# Complexant threshold for tin displacing copper: a three-level model

## 1. Reaction, premises, conventions

Immersion tin is the displacement reaction

$$\mathrm{Sn^{2+}}+2\,\mathrm{Cu}+2p\,\mathrm{L}\;\longrightarrow\;\mathrm{Sn}+2\,\mathrm{CuL}_p^{+},\tag{1}$$

run with no external current. We seek the activity of the ligand L above which it runs to the right.

- Temperature $T$ and pressure are fixed. Write $f=F/RT=e/k_BT$, with $e$ the elementary charge.
- Activities are dimensionless. The standard state is 1 mol/L for solutes and the pure solid for metals.
- Copper and tin are pure, separate phases in electronic contact, and both touch the bath. No other electrode reaction occurs.
- L is neutral and binds Cu(I) as $\mathrm{CuL}_p^+$. The complex is in equilibrium with the free ion, with stability constant $B=a_{\mathrm{CuL}}/(a_{\mathrm{Cu^+}}\,a_L^{\,p})$.
- $a_{\mathrm{CuL}}$ is the activity of the complex, $a_L$ that of **free** ligand, and $a_{\mathrm{Sn}}$ that of **free** $\mathrm{Sn^{2+}}$.
- $E^0_{\mathrm{Cu}}$ and $E^0_{\mathrm{Sn}}$ are the standard reduction potentials of $\mathrm{Cu^+/Cu}$ and $\mathrm{Sn^{2+}/Sn}$ on one reference scale, and $\Delta E^0=E^0_{\mathrm{Cu}}-E^0_{\mathrm{Sn}}$. These potentials and $B$ are taken at the bath temperature.

The Nernst equation, with $a_{\mathrm{Cu^+}}$ eliminated through $B$, gives the equilibrium potentials of the two couples:

$$E_{\mathrm{Cu}}=E^0_{\mathrm{Cu}}+\frac1f\ln\frac{a_{\mathrm{CuL}}}{B\,a_L^{\,p}},\qquad E_{\mathrm{Sn}}=E^0_{\mathrm{Sn}}+\frac1{2f}\ln a_{\mathrm{Sn}}.\tag{2}$$

## 2. The model

**Levels.** Take one electrically isolated piece of metal with a copper face and a tin face, in a bath of fixed activities. Its state is the number $n$ of electrons it holds above a reference charge. Allow two elementary reactions and their reverses:

- a copper atom dissolves as the complex and leaves one electron;
- a tin ion deposits and takes two electrons.

The tin step joins levels that differ by two, and the copper steps pass through the level between them. Three levels, $n=0,1,2$, are therefore the smallest set that holds both reactions. One turn $0\to1\to2\to0$ carries out reaction (1) once and restores the charge.

**Energies.** Let $U_n$ be the free energy of the electrons on the piece in level $n$, counted from the electron level of the reference electrode. Define the step potentials $\psi_n$ by

$$U_n-U_{n-1}=-e\,\psi_n .$$

Thus $\psi_n$ is the electrode potential at which the $n$-th electron is added. The values of $\psi_1$ and $\psi_2$ are left free, so any charging energy is included.

| Step | Levels | Event | Free-energy change $\Delta g_i$ |
|---|---|---|---|
| 1 | $0\to1$ | Cu dissolves | $e(E_{\mathrm{Cu}}-\psi_1)$ |
| 2 | $1\to2$ | Cu dissolves | $e(E_{\mathrm{Cu}}-\psi_2)$ |
| 3 | $2\to0$ | Sn deposits | $e(\psi_1+\psi_2-2E_{\mathrm{Sn}})$ |

**Rates.** The steps are Markov jumps with forward rates $u_i$ and backward rates $w_i$. They obey mass action and local detailed balance, $u_i/w_i=\exp(-\Delta g_i/k_BT)$. With (2), these two premises give

$$u_i=k_i\,B\,a_L^{\,p}\exp\!\big[f(\psi_i-E^0_{\mathrm{Cu}})\big],\qquad w_i=k_i\,a_{\mathrm{CuL}}\qquad(i=1,2),\tag{3}$$

$$u_3=k_3\,a_{\mathrm{Sn}},\qquad w_3=k_3\exp\!\big[f(\psi_1+\psi_2-2E^0_{\mathrm{Sn}})\big].\tag{4}$$

The $k_i$ are positive and independent of the activities. They may depend on $\psi_1$ and $\psi_2$, so no transfer coefficient has to be specified.

## 3. Solution in closed form

The probabilities $P_n$ of the levels obey

$$\frac{d}{dt}\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}=\begin{pmatrix}-(u_1+w_3)&w_1&u_3\\u_1&-(w_1+u_2)&w_2\\w_3&u_2&-(w_2+u_3)\end{pmatrix}\begin{pmatrix}P_0\\P_1\\P_2\end{pmatrix}.\tag{5}$$

**Steady state.** Substitution shows that the right side vanishes for $P_n=N_n/D$, where

$$\begin{aligned}N_0&=u_2u_3+w_1u_3+w_1w_2,\\N_1&=u_3u_1+w_2u_1+w_2w_3,\\N_2&=u_1u_2+w_3u_2+w_3w_1,\end{aligned}\qquad D=N_0+N_1+N_2 .$$

The characteristic polynomial of the matrix is $\lambda(\lambda^2+\Sigma\lambda+D)$, with $\Sigma$ the sum of the six rates. Since $\Sigma$ and $D$ are positive, both nonzero eigenvalues have negative real parts. Every initial distribution relaxes to this steady state.

**Flux.** In the steady state the three steps carry the same net flux:

$$J=u_1P_0-w_1P_1=u_2P_1-w_2P_2=u_3P_2-w_3P_0 .$$

$J$ is the net number of tin atoms deposited per unit time, and copper dissolves at $2J$. In $u_1N_0-w_1N_1$ the mixed products cancel in pairs, leaving

$$J=\frac{u_1u_2u_3-w_1w_2w_3}{D}.\tag{6}$$

**Sign.** Form the ratio of the two products from (3) and (4). The $k_i$ cancel step by step, and $\psi_1$ and $\psi_2$ cancel around the cycle:

$$\frac{u_1u_2u_3}{w_1w_2w_3}=\left(\frac{B\,a_L^{\,p}}{a_{\mathrm{CuL}}}\right)^{2}a_{\mathrm{Sn}}\exp(-2f\Delta E^0)=x^2,\qquad x=\left(\frac{a_L}{a_L^*}\right)^{p}.\tag{7}$$

The last equality defines the threshold

$$\boxed{\,a_L^*=\left\{\frac{a_{\mathrm{CuL}}\exp\!\big[F(E^0_{\mathrm{Cu}}-E^0_{\mathrm{Sn}})/RT\big]}{B\,a_{\mathrm{Sn}}^{1/2}}\right\}^{1/p}}\tag{8}$$

Then $J=w_1w_2w_3\,(x^2-1)/D$, and the factor multiplying $x^2-1$ is positive. **The model deposits tin if and only if $a_L>a_L^*$.** Below the threshold the cycle runs backwards: tin dissolves and copper plates out of the complex.

The square root in (8) comes from one tin ion per two copper atoms. The power $1/p$ comes from $p$ ligands per copper atom.

By (2), the same parameter $x$ measures the gap between the two equilibrium potentials:

$$E_{\mathrm{Sn}}-E_{\mathrm{Cu}}=\frac1f\ln x .\tag{9}$$

## 4. Symmetric case

Hold $a_{\mathrm{CuL}}$ and $a_{\mathrm{Sn}}$ fixed and vary $a_L$. Choose $k_1=k_2$ and $\psi_1=\psi_2=E_{\mathrm{Sn}}$. Put $w=k_1a_{\mathrm{CuL}}$, $s=k_3a_{\mathrm{Sn}}$ and $r=s/w$. The six rates reduce to

$$u_1=u_2=wx,\qquad w_1=w_2=w,\qquad u_3=w_3=s,$$

and the solution becomes

$$P_n=\frac{x^n+r(1+x)}{d},\qquad J=s\,\frac{x^2-1}{d},\qquad d=1+x+x^2+3r(1+x).\tag{10}$$

The flux rises monotonically with ligand activity, because

$$\frac{dJ}{dx}=s\,\frac{1+4x+x^2+3r(1+x)^2}{d^2}>0 .$$

Three points fix the shape of the curve:

- For $x\to0$, $J\to-s/(1+3r)$.
- At $x=1$, each level has probability 1/3 and each step is balanced by its reverse. To first order in $\ln x$, $J=2J_0\ln x$, with $J_0=s/[3(1+2r)]$.
- For $x\to\infty$, $P_2\to1$ and $J\to s$. The piece waits with two electrons for a tin ion, and the tin step sets the rate.

## 5. Numbers

Take a model of a thiourea methanesulfonate bath at 70 °C, or 343.15 K, where $RT/F$ = 29.57 mV. L stands for thiourea. In the model, L does not bind tin, methanesulfonate takes part in no reaction, and activities equal concentrations in mol/L.

The constants below are assumed round values for this temperature, so all numerical results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| $E^0_{\mathrm{Cu}}$ | 0.50 V | assumed |
| $E^0_{\mathrm{Sn}}$ | −0.15 V | assumed |
| $p$ | 4 | assumed |
| $\log_{10}B$ | 13 | assumed |
| $k_1=k_2$ | 10000 s⁻¹ | assumed |
| $k_3$ | 100 s⁻¹ | assumed |
| $a_{\mathrm{CuL}}$ | 0.01 | given |
| $a_{\mathrm{Sn}}$ | 0.1 | given |

**Threshold.** Here $f\Delta E^0$ = 21.98 and $\exp(f\Delta E^0)$ = 3.52 × 10⁹. Equation (8) gives

$a_L^*$ = 0.0578,

that is, 57.8 mmol/L of free thiourea. At this point both couples sit at −0.184 V. The activity of free $\mathrm{Cu^+}$ is then $a_{\mathrm{Sn}}^{1/2}\exp(-f\Delta E^0)$ = 8.99 × 10⁻¹¹. The ligand drives the displacement by holding free $\mathrm{Cu^+}$ below this value.

**Flux.** The symmetric case has $w$ = 100 s⁻¹, $s$ = 10 s⁻¹ and $r$ = 0.100. Equations (9) and (10) give:

| $a_L$ | $x$ | $E_{\mathrm{Sn}}-E_{\mathrm{Cu}}$ (mV) | $P_0$ | $P_1$ | $P_2$ | $J$ (s⁻¹) |
|---|---|---|---|---|---|---|
| 0.02 | 0.0144 | -125.4 | 0.8351 | 0.0878 | 0.0771 | −7.58 |
| 0.04 | 0.230 | -43.5 | 0.6798 | 0.2137 | 0.1065 | −5.73 |
| 0.0578 | 1 | 0 | 1/3 | 1/3 | 1/3 | 0 |
| 0.08 | 3.68 | 38.5 | 0.0748 | 0.2113 | 0.7139 | 6.39 |
| 0.2 | 144 | 146.9 | 0.0007 | 0.0076 | 0.9917 | 9.91 |

The flux runs between the limits −7.69 s⁻¹ and 10 s⁻¹, and $J_0$ = 2.78 s⁻¹.

**Other kinetics, same bath.** Now assume $\psi_1$ = −0.12 V, $\psi_2$ = −0.22 V, and $k_1$, $k_2$, $k_3$ = 1000, 100000, 1000 s⁻¹. At $a_L$ = 0.08, equation (6) gives $J$ = 23.7 s⁻¹ in place of 6.39 s⁻¹. Solving (5) for its steady state and locating the zero of the flux numerically gives $a_L$ = 0.0578. The rate has changed and the threshold has not.

## 6. The general statement

Drop the levels and the rate laws, and keep the premises of Section 1. Reaction (1) is the sum of three parts:

| Part | Standard Gibbs energy |
|---|---|
| $2\,\mathrm{Cu}\to2\,\mathrm{Cu^+}+2e^-$ | $2FE^0_{\mathrm{Cu}}$ |
| $\mathrm{Sn^{2+}}+2e^-\to\mathrm{Sn}$ | $-2FE^0_{\mathrm{Sn}}$ |
| $2\,\mathrm{Cu^+}+2p\,\mathrm L\to2\,\mathrm{CuL}_p^+$ | $-2RT\ln B$ |

In the model bath the first two parts add to 125.4 kJ/mol. Complexation contributes -170.8 kJ/mol and reverses the sign, giving $\Delta G^0$ = -45.4 kJ/mol.

Adding the reaction quotient gives, per mole of tin,

$$\Delta G=2F\Delta E^0-2RT\ln B+RT\ln\frac{a_{\mathrm{CuL}}^2}{a_{\mathrm{Sn}}\,a_L^{2p}}=-2pRT\ln\frac{a_L}{a_L^*}.\tag{11}$$

At fixed temperature and pressure, the second law requires $\Delta G<0$ for a spontaneous advance. Hence, **for any mechanism, pure tin displaces pure copper spontaneously only if $a_L>a_L^*$**, with $a_L^*$ given by (8).

**Comparison with the model.**

- The driving forces coincide. By (7) and (11), $\ln(u_1u_2u_3/w_1w_2w_3)=2\ln x=-\Delta G/RT$.
- The thresholds coincide, with no approximation made in solving the model.
- The general condition is necessary, and (11) contains no rate. In the model it is also sufficient, because all six rates are positive by premise.
- The size of $J$, its saturation and the populations $P_n$ belong to the model. They depend on the $k_i$ and $\psi_i$, which do not appear in (11).

## 7. Why three levels suffice

Extend the model to levels $n=0,\dots,M$, with $M\ge2$. Copper steps join $n-1$ to $n$, and tin steps join $n$ to $n-2$. All rates are positive and obey local detailed balance, so the steady state has every $P_n>0$.

For a step $i$ from level $m$ to level $n$, the net flux is $j_i=u_iP_m-w_iP_n$. Define

$$\sigma=\sum_i j_i\ln\frac{u_iP_m}{w_iP_n}.\tag{12}$$

Each term has the form $(y-z)\ln(y/z)$ with $y,z>0$. Therefore $\sigma\ge0$, with equality if and only if every $j_i$ vanishes.

Each logarithm splits into two pieces:

1. the drop in $\ln P_n+U_n/k_BT$ along the step;
2. a bath term, which is $-fE_{\mathrm{Cu}}$ for a copper step and $2fE_{\mathrm{Sn}}$ for a tin step.

The first pieces cancel in the sum, because the net flux into each level is zero. The mean charge is stationary, so the total copper flux is twice the total tin flux $J$. With (9),

$$\sigma=2f(E_{\mathrm{Sn}}-E_{\mathrm{Cu}})\,J=2J\ln x\;\ge\;0.\tag{13}$$

At $x=1$, $\sigma=0$ and all fluxes vanish. Conversely, $J=0$ gives $\sigma=0$, so every step is balanced, and (7) applied to three adjacent levels forces $x=1$. For $x\ne1$, $J$ is thus nonzero and has the sign of $\ln x$. The threshold is (8) for every $M$.

As an example, five levels with the symmetric rates of Section 4 give $J$ = 8.51 s⁻¹ at $a_L$ = 0.08, against 6.39 s⁻¹ for three levels.

Does the threshold move when the rates or the number of levels change? The plot shows $J$ against $a_L$ for the two three-level cases of Section 5 and for the five-level case, all at 70 °C with $a_{\mathrm{CuL}}$ = 0.01 and $a_{\mathrm{Sn}}$ = 0.1. The curves differ in size and shape, but all cross zero at $a_L^*$ = 0.0578: tin dissolves below this activity and deposits above it.

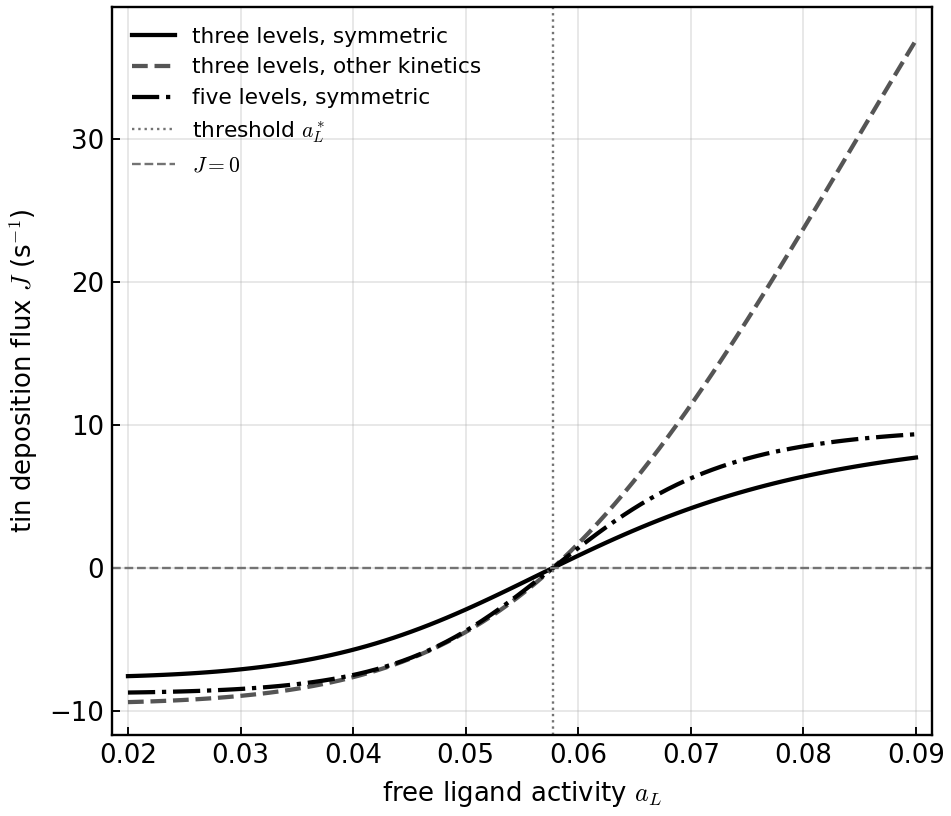

## 8. Consequences of the threshold

**Sensitivity.** From (8), with the assumed $p$ and the given temperature:

| Change | Factor on $a_L^*$ | Value |
|---|---|---|
| $a_{\mathrm{CuL}}$ raised tenfold | $10^{1/p}$ | 1.78 |
| $B$ raised tenfold | $10^{-1/p}$ | 0.562 |
| $a_{\mathrm{Sn}}$ raised tenfold | $10^{-1/(2p)}$ | 0.750 |
| $\Delta E^0$ raised by $\delta$ = 10 mV | $\exp(f\delta/p)$ | 1.09 |

**Metals that are not pure.** Give the solids activities $\theta_{\mathrm{Sn}}$ and $\theta_{\mathrm{Cu}}$. The quotient in (11) gains the factor $\theta_{\mathrm{Sn}}/\theta_{\mathrm{Cu}}^2$, and the threshold becomes

$$a_L^*\left(\frac{\theta_{\mathrm{Sn}}^{1/2}}{\theta_{\mathrm{Cu}}}\right)^{1/p}.$$

In the model, the same result follows on multiplying $u_1$ and $u_2$ by $\theta_{\mathrm{Cu}}$ and $w_3$ by $\theta_{\mathrm{Sn}}$. For an assumed $\theta_{\mathrm{Sn}}$ = 0.01 and $\theta_{\mathrm{Cu}}=1$, the threshold falls to 0.0325. Tin can enter such a phase at ligand activities too low to deposit the pure metal.

**A closed bath.** Let the bath have constant volume and total ligand concentration $\ell$. Let it start with complex at $c_0$ and tin ions at $t_0$, and let both metals stay exposed. After an amount $\xi$ of tin per volume has deposited, with all four quantities in mol/L,

$$a_{\mathrm{CuL}}=c_0+2\xi,\qquad a_{\mathrm{Sn}}=t_0-\xi,\qquad a_L=\ell-p\,(c_0+2\xi).$$

As $\xi$ grows, $a_L$ falls and $a_L^*$ rises. A bath that starts above the threshold therefore reaches it at a single value of $\xi$, before either free ligand or tin is used up. By (11), this is the minimum of the Gibbs energy.

Take $\ell$ = 0.5, $c_0$ = 0.01 and $t_0$ = 0.1, so that $a_L$ starts at 0.460. Solving $a_L=a_L^*$ gives $\xi$ = 0.0438 mol/L. Deposition stops with the complex at 0.0976 mol/L, the free ligand at 0.110 mol/L, and 56.2 % of the initial tin still in solution.